\section*{The Fermi density effect and its ultrarelativistic limit}

A fast charge polarises the matter it crosses, and the field of that polarisation pulls it back. We compute this force from Maxwell's equations, add the close collisions with single electrons, and follow the sum to very high speed. At each question marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises}

Units are Gaussian. The electron has mass $m$ and charge $-e$, and $\alpha=e^2/\hbar c$.

\begin{enumerate}
\item The projectile is a point particle of charge $ze$, mass $M$, spin $1/2$ and total energy $\mathcal E=\gamma Mc^2$. It moves along $x$ at constant speed $v=\beta c$, with $\gamma^{-2}=1-\beta^2$. We take $|z|\alpha\ll\beta$ and work to lowest order in its charge.

\item The medium is infinite, homogeneous, isotropic and nonmagnetic, with $n$ electrons per unit volume. For fields varying as $e^{-i\omega t}$ its permittivity is
\begin{equation}\label{eps}
\epsilon(\omega)=1+\omega_p^2\sum_{j=1}^N\frac{f_j}{\omega_j^2-\omega^2-i\Gamma\omega},
\qquad \omega_p^2=\frac{4\pi ne^2}{m}.
\end{equation}
Here $0<\omega_1<\dots<\omega_N$, the strengths $f_j$ are positive with sum 1, and the damping $\Gamma>0$ is sent to zero after the frequency integration.

\item Collisions are divided by the momentum $\hbar q$ transferred perpendicular to the path. For $q<q_0$ (distant collisions) the medium responds through $\epsilon(\omega)$, with no dependence on wave vector. For $q>q_0$ (close collisions) its electrons are treated as free and at rest. The dividing value satisfies $q_0v\gg\omega_N,\omega_p$.

\item The restricted loss $S$ is the mean energy lost per unit path in transfers below $W_0$. We take $W_0\gg\hbar\omega_N,\hbar\omega_p$ and $W_0>\hbar^2q_0^2/2m$, and count the whole distant loss as lying below $W_0$. We also take $W_0\ll W_{\max}$, the largest transfer to a free electron.
\end{enumerate}

\subsection*{2. The field of the moving charge}

Write every field as an integral of $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$ with measure $d^3k\,d\omega/(2\pi)^4$, and split $\mathbf k$ into $k_x$ and a transverse part $\mathbf q$.

\begin{quote}
\textbf{Predict.} The field pattern travels rigidly with the particle. Which frequency goes with a given $k_x$?
\end{quote}

A rigid pattern depends on $x-vt$, so $\omega=k_xv$. Indeed the charge density $ze\,\delta^3(\mathbf r-\mathbf vt)$ has the transform $\rho=2\pi ze\,\delta(\omega-k_xv)$, and the current is $\mathbf v\rho$. Introduce potentials by $\mathbf E=-i\mathbf k\phi+i\omega\mathbf A/c$ and $\mathbf B=i\mathbf k\times\mathbf A$, in the gauge $\mathbf k\cdot\mathbf A=\epsilon\omega\phi/c$. Maxwell's equations with $\mathbf D=\epsilon\mathbf E$ become
\begin{equation}
\Bigl(k^2-\frac{\epsilon\omega^2}{c^2}\Bigr)\phi=\frac{4\pi\rho}{\epsilon},
\qquad
\Bigl(k^2-\frac{\epsilon\omega^2}{c^2}\Bigr)\mathbf A=\frac{4\pi\rho\,\mathbf v}{c}.
\end{equation}
Hence $\mathbf A=\epsilon\phi\,\mathbf v/c$. With $k_x=\omega/v$, the field along the path is $E_x=-i(\omega/v)(1-\beta^2\epsilon)\phi$, that is,
\begin{equation}\label{field}
E_x=-\frac{4\pi i\omega\rho}{v}\,\frac{1/\epsilon-\beta^2}{q^2+\lambda^2},
\qquad
\lambda^2=\frac{\omega^2}{v^2}\,(1-\beta^2\epsilon).
\end{equation}
The factor $1/(q^2+\lambda^2)$ is the two-dimensional transform of $K_0(\lambda b)/2\pi$, where $b$ is the distance from the path and $K_0$ the modified Bessel function. For real positive $\lambda$ the field therefore reaches out to $b\approx1/\lambda$.

\begin{quote}
\textbf{Predict.} In vacuum the reach is $\gamma v/|\omega|$, which grows without bound with $\gamma$. Does it still do so in the medium, at frequencies far above the resonances?
\end{quote}

It does not. There $\epsilon\simeq1-\omega_p^2/\omega^2$, so that
\begin{equation}\label{reach}
\lambda^2\simeq\frac{\omega^2}{\gamma^2v^2}+\frac{\omega_p^2}{c^2}.
\end{equation}
The reach at these frequencies levels off at $c/\omega_p$, a length fixed by the electron density.

\subsection*{3. The retarding force}

The energy lost per unit path is $-zeE_x$, evaluated at the particle, where $e^{i(\mathbf k\cdot\mathbf r-\omega t)}=1$. Insert \eqref{field}. The delta function removes the $k_x$ integral and leaves a factor $1/v$, and $d^2q=\pi\,d(q^2)$. The distant loss is
\begin{equation}\label{force}
S_{\rm d}=\frac{z^2e^2}{2\pi v^2}\int_0^{q_0^2}J(q)\,d(q^2),
\end{equation}
where
\begin{equation}
J(q)=\int_{-\infty}^{\infty}G(\omega)\,d\omega,
\qquad
G(\omega)=\frac{i\omega\,(1/\epsilon-\beta^2)}{q^2+\lambda^2}.
\end{equation}
The frequency integral is taken between symmetric limits. Since $G(-\omega)=G(\omega)^*$ for real $\omega$, it is real. We evaluate it by closing the contour in the upper half plane, where $\epsilon$ is analytic.

\begin{quote}
\textbf{Predict.} Poles of $G$ can come from zeros of $\epsilon$ or of $q^2+\lambda^2$. How many lie in the upper half plane? Start from the sign of $\operatorname{Im}\epsilon$.
\end{quote}

There is one. Put $\omega=\omega'+i\omega''$ with $\omega''\ge0$ and $\omega'\ne0$. Each denominator in \eqref{eps} has imaginary part $-\omega'(2\omega''+\Gamma)$, so $\operatorname{Im}\epsilon$ has the sign of $\omega'$, and $\epsilon$ cannot vanish. Next consider
\begin{equation}\label{den}
\frac{v^2}{\omega^2}\,(q^2+\lambda^2)=\frac{q^2v^2}{\omega^2}+1-\beta^2\epsilon(\omega).
\end{equation}
The imaginary part of $-\beta^2\epsilon$ has the sign of $-\omega'$, and that of $1/\omega^2$ has the same sign or is zero. So \eqref{den} cannot vanish off the imaginary axis either.

On that axis, $\omega=i\xi$ with $\xi>0$, the permittivity
\begin{equation}
\epsilon(i\xi)=1+\omega_p^2\sum_j\frac{f_j}{\omega_j^2+\xi^2+\Gamma\xi}
\end{equation}
is real and falls steadily from $\epsilon(0)$ to 1, so it has no zero. The right side of \eqref{den} then rises with positive slope from $-\infty$ to $1-\beta^2$, and it has a single, simple zero. This zero is located by
\begin{equation}\label{pole}
g(\xi)=q^2v^2,\qquad g(\xi)\equiv\xi^2\bigl[1-\beta^2\epsilon(i\xi)\bigr].
\end{equation}

At the pole the numerator of $G$ equals $-g/(\xi\epsilon)$. The denominator is $q^2-g/v^2$, and because $d/d\omega=-i\,d/d\xi$, its derivative with respect to $\omega$ is $ig'/v^2$, where $g'=dg/d\xi$. The residue is thus $iv^2g/(\xi\epsilon g')$.

\begin{quote}
\textbf{Predict.} May the large semicircle be dropped? Test your answer on the vacuum, where the loss must vanish.
\end{quote}

It may not. At large $|\omega|$, $G\to iv^2/\omega$, and the semicircle contributes $iv^2\cdot i\pi=-\pi v^2$. The residue theorem gives
\begin{equation}\label{J}
J=\pi v^2\left[1-\frac{2g}{\xi\,\epsilon(i\xi)\,g'}\right].
\end{equation}
In vacuum $g=\xi^2/\gamma^2$ and $g'=2g/\xi$. The pole then cancels the semicircle, and $J=0$ as required.

\subsection*{4. Summing over transverse wave numbers}

Equation \eqref{pole} lets us use $\xi$ in place of $q^2$ as the integration variable, with $d(q^2)=g'\,d\xi/v^2$.

\begin{quote}
\textbf{Predict.} As $q\to0$, does the pole move down to $\xi=0$?
\end{quote}

That depends on the speed. The pole must lie where $g>0$. If $\beta^2\epsilon(0)\le1$, then $g$ is positive for all $\xi>0$, and the pole does reach the origin. If $\beta^2\epsilon(0)>1$, then $g$ is negative at small $\xi$, and the pole stops at a finite height. Call the end point $\ell$:
\begin{equation}\label{ell}
\begin{cases}
\ell=0, & \beta^2\epsilon(0)\le1,\\
\beta^2\epsilon(i\ell)=1, & \beta^2\epsilon(0)>1.
\end{cases}
\end{equation}
In both cases $g(\ell)=0$. Above $\ell$, $g$ is a product of two positive increasing factors, so the change of variable is one to one. The upper limit $\xi_0$ solves $g(\xi_0)=q_0^2v^2$, and \eqref{force} with \eqref{J} becomes
\begin{equation}
S_{\rm d}=\frac{z^2e^2}{2v^2}\int_\ell^{\xi_0}\Bigl[g'-2\xi\Bigl(\frac1\epsilon-\beta^2\Bigr)\Bigr]d\xi .
\end{equation}
Write $1/\epsilon-\beta^2=\gamma^{-2}-(1-1/\epsilon)$. The integrand is then the derivative of $g-\xi^2/\gamma^2$, plus $2\xi(1-1/\epsilon)$. The function $g-\xi^2/\gamma^2$ equals $-\beta^2\xi^2(\epsilon-1)$, and at the lower limit it takes the value $-\ell^2/\gamma^2$. Therefore
\begin{equation}\label{far}
S_{\rm d}=\frac{z^2e^2}{2v^2}\left\{\frac{\ell^2}{\gamma^2}-\beta^2\xi_0^2\bigl[\epsilon(i\xi_0)-1\bigr]
+\int_\ell^{\xi_0}2\xi\Bigl[1-\frac{1}{\epsilon(i\xi)}\Bigr]d\xi\right\}.
\end{equation}
Every quantity here is evaluated on the imaginary axis, away from the resonances, so we can now set $\Gamma=0$.

\subsection*{5. The mean excitation energy and the density correction}

\begin{quote}
\textbf{Predict.} The integral in \eqref{far} will give logarithms of characteristic frequencies. Are these the $\omega_j$?
\end{quote}

The integrand contains $1/\epsilon$, so they are the zeros of $\epsilon$, not its poles. As a function of $\omega^2$, $\epsilon$ rises from $-\infty$ to $+\infty$ between neighbouring poles, and from $-\infty$ to 1 above the last. It thus has $N$ simple zeros $\Omega_j^2$. The largest is at most $\omega_N^2+\omega_p^2$, where $\epsilon\ge0$. Partial fractions give
\begin{equation}\label{pf}
1-\frac{1}{\epsilon(i\xi)}=\omega_p^2\sum_j\frac{F_j}{\Omega_j^2+\xi^2},
\qquad
\frac1{F_j}=\sum_k\frac{\omega_p^4f_k}{(\omega_k^2-\Omega_j^2)^2}.
\end{equation}
The weights $F_j$ are positive. Expanding both sides of the first equation for large $\xi$ and comparing the terms in $\xi^{-2}$ and $\xi^{-4}$ yields
\begin{equation}\label{sums}
\sum_jF_j=1,\qquad
\langle\Omega^2\rangle\equiv\sum_jF_j\Omega_j^2=\omega_p^2+\sum_jf_j\omega_j^2 .
\end{equation}
We define the mean excitation energy $I$ of the medium by
\begin{equation}\label{Idef}
\ln I=\sum_jF_j\ln\hbar\Omega_j .
\end{equation}

By \eqref{pf}, the integral in \eqref{far} equals $\omega_p^2\sum_jF_j\ln[(\Omega_j^2+\xi_0^2)/(\Omega_j^2+\ell^2)]$. To find $\xi_0$, write its defining equation as
\begin{equation}
\xi_0^2=\gamma^2\Bigl\{q_0^2v^2+\beta^2\xi_0^2\bigl[\epsilon(i\xi_0)-1\bigr]\Bigr\}.
\end{equation}
The second term in the braces lies between 0 and $\omega_p^2$. Premise 3 then gives $\xi_0\simeq\gamma q_0v\gg\Omega_j$, and hence $\xi_0^2[\epsilon(i\xi_0)-1]\simeq\omega_p^2$. The relative errors are of order $(\omega_N^2+\omega_p^2)/(q_0v)^2$ or less at every $\gamma$, so we remain free to let $\gamma\to\infty$ later. Collecting the terms of \eqref{far},
\begin{equation}\label{distant}
S_{\rm d}=\frac{\kappa}{\beta^2}\left[\ln\frac{(\gamma v\hbar q_0)^2}{I^2}-\beta^2-\delta\right],
\qquad
\kappa=\frac{z^2e^2\omega_p^2}{2c^2}=\frac{2\pi nz^2e^4}{mc^2}.
\end{equation}
All dependence on $\ell$ has been gathered in the density correction
\begin{equation}\label{delta}
\delta=\sum_jF_j\ln\Bigl(1+\frac{\ell^2}{\Omega_j^2}\Bigr)-\frac{\ell^2}{\gamma^2\omega_p^2}.
\end{equation}

\begin{quote}
\textbf{Predict.} This is a difference of two terms, neither of them negative. Can $\delta$ be negative?
\end{quote}

It cannot. Replace $\ell^2$ in \eqref{delta} by a free variable $s\ge0$ and call the result $D(s)$. By \eqref{pf},
\begin{equation}
D'(s)=\sum_j\frac{F_j}{\Omega_j^2+s}-\frac{1}{\gamma^2\omega_p^2}
=\frac{1}{\omega_p^2}\left[\beta^2-\frac{1}{\epsilon(i\sqrt s)}\right].
\end{equation}
This derivative decreases with $s$. If $\beta^2\epsilon(0)>1$, it starts positive and vanishes at $s=\ell^2$. Otherwise it is negative for all $s>0$, and $D$ is largest at $s=0$. Both cases of \eqref{ell} are therefore contained in
\begin{equation}\label{max}
\delta=\max_{s\ge0}D(s).
\end{equation}
Since $D(0)=0$, we have $\delta\ge0$. The correction is zero up to the threshold $\beta\gamma=[\epsilon(0)-1]^{-1/2}$, at which the particle overtakes light of low frequency in the medium. Above it $\delta$ increases with $\gamma$, because $D(s)$ does so at each $s>0$.

\subsection*{6. Adding the close collisions}

\begin{quote}
\textbf{Predict.} The total loss must not depend on where we put $q_0$. What form does this impose on the close part?
\end{quote}

It must contain $-(\kappa/\beta^2)\ln q_0^2$. To check, take the first Born cross section for a point projectile of spin $1/2$ to give energy $W$ to a free electron at rest:
\begin{equation}
\frac{d\sigma}{dW}=\frac{2\pi z^2e^4}{mv^2W^2}\left[1-\beta^2\frac{W}{W_{\max}}+\frac{W^2}{2\mathcal E^2}\right],
\end{equation}
\begin{equation}\label{wmax}
W_{\max}=\frac{2mc^2\beta^2\gamma^2}{1+2\gamma m/M+(m/M)^2}.
\end{equation}
The struck electron has squared momentum $2mW+W^2/c^2$, and conservation of energy and momentum fixes its momentum along the path at $(W/v)(1+mc^2/\mathcal E)$. Subtracting the square of this leaves $\hbar^2q^2=2mW[1-W/W_{\max}]$. For $W\ll W_{\max}$ the bracket can be replaced by 1, so the close collisions begin at $W_1=\hbar^2q_0^2/2m$. Integrating $nW\,d\sigma/dW$ from $W_1$ to $W_0$ gives
\begin{equation}\label{close}
S_{\rm c}=\frac{\kappa}{\beta^2}\left[\ln\frac{W_0}{W_1}-\beta^2\frac{W_0-W_1}{W_{\max}}+\frac{W_0^2-W_1^2}{4\mathcal E^2}\right].
\end{equation}
As $W_{\max}<\mathcal E$, each of the last two terms is smaller than $W_0/W_{\max}$, and premise 4 lets us drop them. In the sum of \eqref{distant} and \eqref{close}, $q_0$ cancels:
\begin{equation}\label{total}
S=\frac{2\kappa}{\beta^2}\,L,\qquad
L=\frac12\ln\frac{2mc^2\beta^2\gamma^2W_0}{I^2}-\frac{\beta^2}{2}-\frac{\delta}{2}.
\end{equation}
In a dilute medium, $\omega_p\to0$ at fixed $\omega_j$ and $\beta$, we have $\epsilon(0)\to1$ and so $\delta=0$. Equation \eqref{total} is then Bethe's formula for the restricted loss, which keeps rising as $\ln\gamma$. In a dense medium the stopping logarithm $L$ is lowered by $\delta/2$. This is the Fermi density effect.

\subsection*{7. The ultrarelativistic limit}

\begin{quote}
\textbf{Predict.} Above threshold, $\ell$ solves $\omega_p^2\sum_jF_j/(\Omega_j^2+\ell^2)=\gamma^{-2}$. Estimate $\ell$ for large $\gamma$ and insert it in \eqref{delta}. How does $\delta$ depend on $I$?
\end{quote}

For $\gamma\omega_p\gg\Omega_N$ the sum rule gives $\ell\simeq\gamma\omega_p$. The first term of \eqref{delta} becomes $2\ln(\gamma\hbar\omega_p/I)$ and the second becomes $-1$. To control the remainder, put $P=\gamma^2\omega_p^2$ and use \eqref{Idef} to write
\begin{equation}
D(s)=2\ln\frac{\gamma\hbar\omega_p}{I}+\sum_jF_j\ln\frac{\Omega_j^2+s}{P}-\frac sP .
\end{equation}
By \eqref{max}, $\delta\ge D(P)$, and at $s=P$ every logarithm in the sum is positive. This gives a lower bound. For an upper bound apply $\ln y\le y-1$ to each logarithm in the sum; $s$ then cancels against the last term. Together,
\begin{equation}\label{bound}
\delta=2\ln\frac{\gamma\hbar\omega_p}{I}-1+r,
\qquad
0<r\le\frac{\langle\Omega^2\rangle}{\gamma^2\omega_p^2}.
\end{equation}
Both $r$ and $\ln\beta$ vanish as $\gamma\to\infty$, so $\delta$ approaches
\begin{equation}\label{asym}
\delta_\infty=2\ln\frac{\hbar\omega_p\,\beta\gamma}{I}-1 .
\end{equation}

\begin{quote}
\textbf{Predict.} Insert \eqref{bound} in \eqref{total}. Which of $\gamma$, $I$ and $\omega_p$ survive in the logarithm?
\end{quote}

The factor $\gamma^2/I^2$ cancels, and $\omega_p$ survives. The constant in \eqref{bound} combines with $-\beta^2$ to give $\gamma^{-2}$:
\begin{equation}
S=\frac{\kappa}{\beta^2}\left[\ln\frac{2mc^2W_0}{(\hbar\omega_p)^2}+\ln\beta^2+\frac1{\gamma^2}-r\right].
\end{equation}
At fixed $W_0$ the restricted loss therefore saturates at the Fermi plateau,
\begin{equation}\label{plateau}
S_\infty=\frac{2\pi nz^2e^4}{mc^2}\,\ln\frac{2mc^2W_0}{(\hbar\omega_p)^2}.
\end{equation}
Under premises 1 to 4 this value is approached when $\gamma^2\omega_p^2\gg\langle\Omega^2\rangle$. The mean excitation energy has dropped out, so two media of equal electron density share one plateau, however their electrons are bound. The logarithm is twice that of the ratio of two lengths: the reach $c/\omega_p$ found in \eqref{reach}, and the length $\hbar/\sqrt{2mW_0}$ set by the largest transfer counted.

\subsection*{8. Illustration: muons in silicon}

Take muons ($|z|=1$, $Mc^2$ = 105.66 MeV) of total energy 10 GeV in silicon, with the given plasma energy $\hbar\omega_p$ = 31 eV, and count transfers below $W_0$ = 100 keV. Then $\gamma$ = 94.6, and \eqref{wmax} gives $W_{\max}$ = 4.78 GeV, far above $W_0$.

\begin{quote}
\textbf{Predict.} Do these data fix the plateau? Do they fix how close the muon is to it?
\end{quote}

They fix the plateau. The prefactor is $\kappa=\alpha(\hbar\omega_p)^2/2\hbar c$ = 0.178 MeV/cm, the reach $c/\omega_p$ is 6.37 nm, and the logarithm in \eqref{plateau} is 18.48. Hence $S_\infty$ = 3.284 MeV/cm.

The distance from the plateau depends on $r$, which needs a spectrum. Take a model with three oscillators, with assumed strengths $f_1=2/7$, $f_2=4/7$, $f_3=1/7$ and assumed energies $\hbar\omega_2$ = 250 eV and $\hbar\omega_3$ = 3 keV. Choose $\omega_1$ so that $\epsilon(0)$ equals the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute). The zeros of $\epsilon$ and the weights \eqref{pf} are then:

\begin{center}
\begin{tabular}{cccc}
$j$ & $\hbar\omega_j$ (eV) & $\hbar\Omega_j$ (eV) & $F_j$\\
\hline
1 & 5.1 & 17.3 & 0.281\\
2 & 250.0 & 251.1 & 0.576\\
3 & 3000.0 & 3000.0 & 0.143
\end{tabular}
\end{center}

The remaining numbers belong to this model. Equation \eqref{Idef} gives $I$ = 169 eV. The root of \eqref{ell} is $\hbar\ell$ = 2.81 keV, to be compared with the estimate $\gamma\hbar\omega_p$ = 2.93 keV. From \eqref{delta}, $\delta$ = 4.82, while the asymptote \eqref{asym} is 4.71. The remainder $r$ = 0.110 respects the upper bound 0.154 that follows from \eqref{sums} and \eqref{bound}.

Equation \eqref{total} gives $S$ = 3.265 MeV/cm. As a check, divide the collisions at an assumed $W_1$ = 1 keV, for which $\hbar q_0v$ = 32.0 keV, and evaluate \eqref{far} and \eqref{close} with all their terms. The distant part is 2.447 MeV/cm and the close part 0.8184 MeV/cm, and their sum reproduces $S$.

With $\delta$ omitted, the loss would be 4.122 MeV/cm. In the model the density effect thus removes 21 per cent of that loss, and leaves the muon 0.58 per cent below the plateau.

The reduced momentum $\beta\gamma$ is varied in the figure, which shows the loss \eqref{total} with and without $\delta$ for the same three oscillators, at fixed $\hbar\omega_p$ = 31 eV and $W_0$ = 100 keV. Without $\delta$ the loss passes through a minimum and then keeps rising as $\ln\gamma$. With $\delta$ the rise after the minimum is small and levels off at $S_\infty$ = 3.284 MeV/cm, which our muon, marked at $\beta\gamma$ = 94.6, has almost reached.

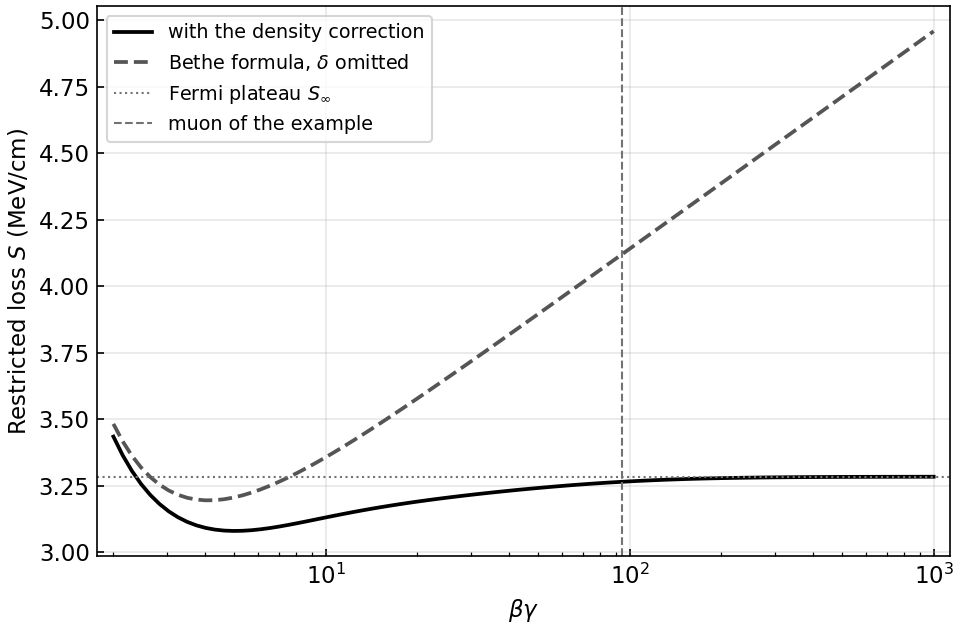

